# Free energy from sudden trap stiffening

Dear colleague,

Doubling the laser power on your silica bead in water does work on it, and the spread of that work fixes a free-energy difference. The Gaussian estimate of this difference gives a wrong value. Below are the wrong calculation, the line that breaks it, and the mended derivation.

## Premises and conventions

I follow one coordinate $x$ of the bead, measured from the trap centre. Its potential energy is $\tfrac12 kx^2$, with the energy zero at the trap centre before and after the jump. The stiffness is assumed proportional to the laser power, so doubling the power takes $k_0$ to $k_1=2k_0$. Before each jump the bead is in equilibrium at temperature $T$ and stiffness $k_0$. The jump is so sudden that $x$ does not change during it.

With $\beta=1/(k_BT)$, the initial density is

$$\rho(x)=\sqrt{\frac{\beta k_0}{2\pi}}\;e^{-\beta k_0x^2/2}.$$

The work done on the bead is the change of its potential energy at fixed $x$:

$$W=\tfrac12(k_1-k_0)x^2 .$$

The free-energy difference $\Delta F=F(k_1)-F(k_0)$ belongs to the coordinate $x$ at temperature $T$. The Jarzynski equality gives $\langle e^{-\beta W}\rangle=e^{-\beta\Delta F}$. I write $s=(k_1-k_0)/k_0$, so that $s=1$ for doubled power.

## The wrong attempt

**This calculation is wrong; its result must not be used.**

1. The Gaussian density gives $\langle x^2\rangle=1/(\beta k_0)$ and $\langle x^4\rangle=3/(\beta k_0)^2$. Hence
$$\langle W\rangle=\frac{s}{2\beta},\qquad \sigma_W^2=\langle W^2\rangle-\langle W\rangle^2=\frac{s^2}{2\beta^2}.$$

2. The position is Gaussian, so the work is taken to be Gaussian too, and
$$\langle e^{-\beta W}\rangle=e^{-\beta\langle W\rangle+\beta^2\sigma_W^2/2}.$$

3. The Jarzynski equality then yields
$$\Delta F_{\rm G}=\langle W\rangle-\tfrac12\beta\sigma_W^2=k_BT\left(\frac s2-\frac{s^2}{4}\right).$$

For doubled power this wrong answer is $\Delta F_{\rm G}=\tfrac14k_BT$. It satisfies the inequality $\Delta F\le\langle W\rangle=\tfrac12k_BT$, so that test does not expose it.

## The symptom

Take the same formula to quadrupled power, $s=3$. It returns $\Delta F_{\rm G}=-\tfrac34k_BT$. But $k_1>k_0$ makes $W\ge0$ in every jump. Then $e^{-\beta W}\le1$, its average is at most 1, and $\Delta F$ cannot be negative.

The same conflict is present at doubled power. A Gaussian with the mean and variance of step 1 puts a fraction 0.240 of the jumps at $W<0$, where the work formula allows none.

## The faulty line

The fault is in step 2. The mean and variance in step 1 are correct, and so is the Jarzynski equality. The exponential formula in step 2 holds for a Gaussian $W$, whereas here $W$ is proportional to the square of a Gaussian variable. Its distribution is one-sided, and its mean and variance do not determine the exponential average through that formula.

## The mended derivation

For $k_1>k_0$, each $W>0$ comes from two positions, $x=\pm\sqrt{2W/(k_1-k_0)}$. At each of them

$$\left|\frac{dx}{dW}\right|=\frac{1}{\sqrt{2(k_1-k_0)W}} .$$

Adding the two equal contributions gives

$$P(W)=2\rho(x)\left|\frac{dx}{dW}\right|=\sqrt{\frac{\beta k_0}{\pi(k_1-k_0)W}}\;\exp\!\left(-\frac{\beta k_0W}{k_1-k_0}\right),\qquad W>0,$$

and $P(W)=0$ for $W<0$. The density diverges at $W\to0^+$ as $W^{-1/2}$, which is integrable.

For the exponential average, use $\int_0^\infty W^{-1/2}e^{-aW}\,dW=\sqrt{\pi/a}$ with

$$a=\frac{\beta k_0}{k_1-k_0}+\beta=\frac{\beta k_1}{k_1-k_0}.$$

This gives

$$\langle e^{-\beta W}\rangle=\sqrt{\frac{\beta k_0}{\pi(k_1-k_0)}}\sqrt{\frac{\pi(k_1-k_0)}{\beta k_1}}=\sqrt{\frac{k_0}{k_1}},$$

and therefore

$$\Delta F=\frac{k_BT}{2}\ln\frac{k_1}{k_0}.$$

An independent check comes from the configuration integral $Z(k)=\int e^{-\beta kx^2/2}dx=\sqrt{2\pi/(\beta k)}$. The ratio $Z(k_1)/Z(k_0)$ is again $\sqrt{k_0/k_1}$.

## The size of the error

In terms of $s$, the difference between the two results is

$$\Delta F_{\rm G}-\Delta F=k_BT\left[\frac s2-\frac{s^2}{4}-\frac12\ln(1+s)\right].$$

The bracket vanishes at $s=0$ and has the derivative $-s^2/[2(1+s)]$. The Gaussian estimate is therefore too low for every stiffening jump. For small $s$ the bracket starts with $-s^3/6$.

The stiffness ratio $k_1/k_0$ runs from 1 to 4 in the plot, which shows both results in units of $k_BT$, so that no other parameter enters. The two curves start together, but the Gaussian estimate peaks at doubled power and falls below zero beyond $k_1/k_0=3$, while the mended result keeps rising.

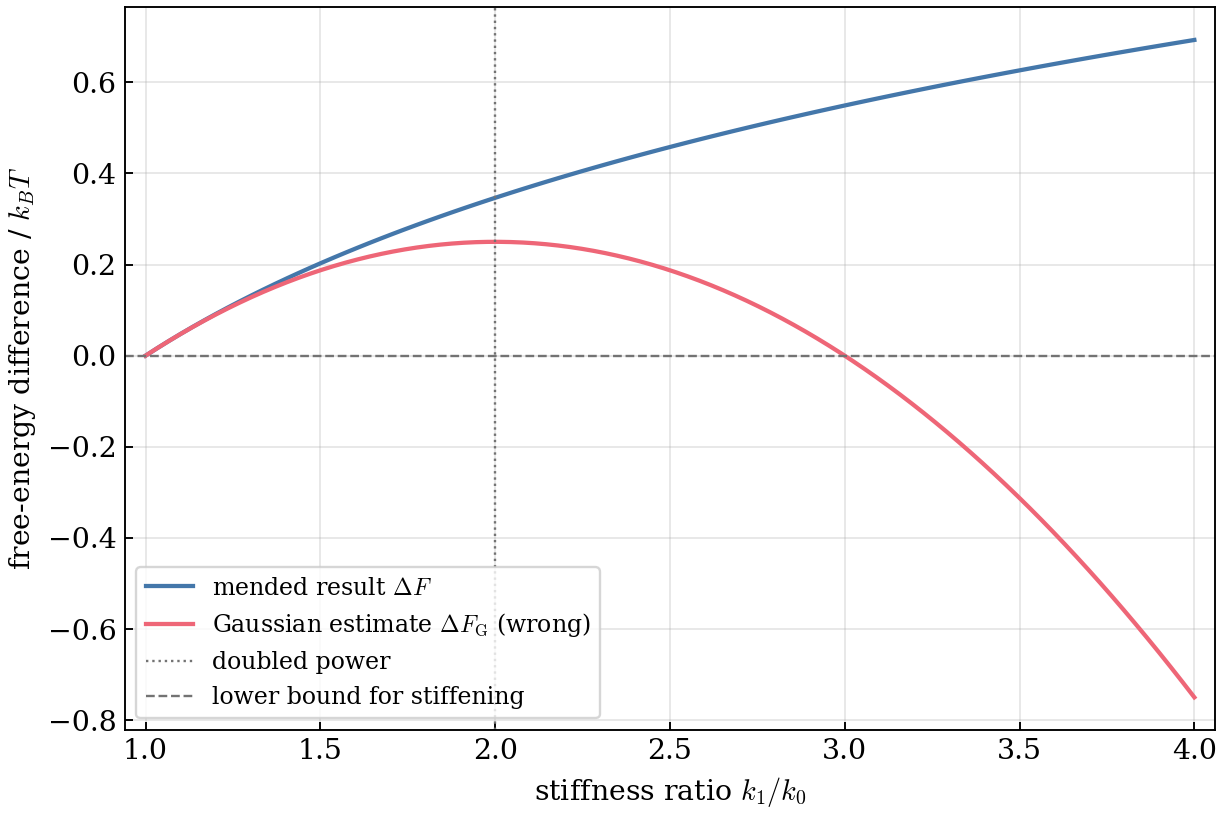

For your doubled power at 300 K:

| Quantity | Gaussian estimate (wrong) | Mended result |
|---|---:|---:|
| $\Delta F/(k_BT)$ | 0.250 | 0.347 |
| $\Delta F$ in J | 1.04 × 10⁻²¹ | 1.44 × 10⁻²¹ |
| $\langle e^{-\beta W}\rangle$ | 0.779 | 0.707 |

The Gaussian estimate of $\Delta F$ is too low by 0.0966 $k_BT$, or 4.00 × 10⁻²² J. That is 27.9 percent of the correct value. The stiffness $k_0$ cancels from the error in units of $k_BT$, which depends on the ratio $k_1/k_0$ alone.

## What your jumps can resolve

The spread of $e^{-\beta W}$ follows from its second moment:

$$\langle e^{-2\beta W}\rangle=\sqrt{\frac{\beta k_0}{2\pi}}\int_{-\infty}^{\infty}e^{-\beta(2k_1-k_0)x^2/2}\,dx=\sqrt{\frac{k_0}{2k_1-k_0}},\qquad k_1>\frac{k_0}{2}.$$

Subtracting $\langle e^{-\beta W}\rangle^2=k_0/k_1$ gives the variance. For doubled power the standard deviation is 0.278. With 400 independent jumps, the standard error of the sample mean is 0.0139. The wrong value of $\langle e^{-\beta W}\rangle$ then lies 5.2 standard errors above the correct one, so a run of this length can tell them apart.

Take these data from the doubling jumps, not from the return to the original power. For softening, $k_1<k_0$, the work is negative or zero, and the mean $\sqrt{k_0/k_1}$ stays finite for every $k_1>0$. The second moment, however, diverges for $k_1\le k_0/2$, because the Gaussian factor in its integrand no longer decays.

Halving the power sits at that boundary. Let the bead equilibrate at $2k_0$ and then drop the stiffness to $k_0$. The integrand of the second moment is now the constant $\sqrt{\beta k_0/\pi}$. Restricted to $|x|<X$, the integral equals $2X\sqrt{\beta k_0/\pi}$, which grows without bound as $X\to\infty$. In this harmonic model the return jump has the finite mean $\langle e^{-\beta W}\rangle=\sqrt2$ but an infinite variance, so the standard-error formula used for the doubling jumps gives no finite error bar there.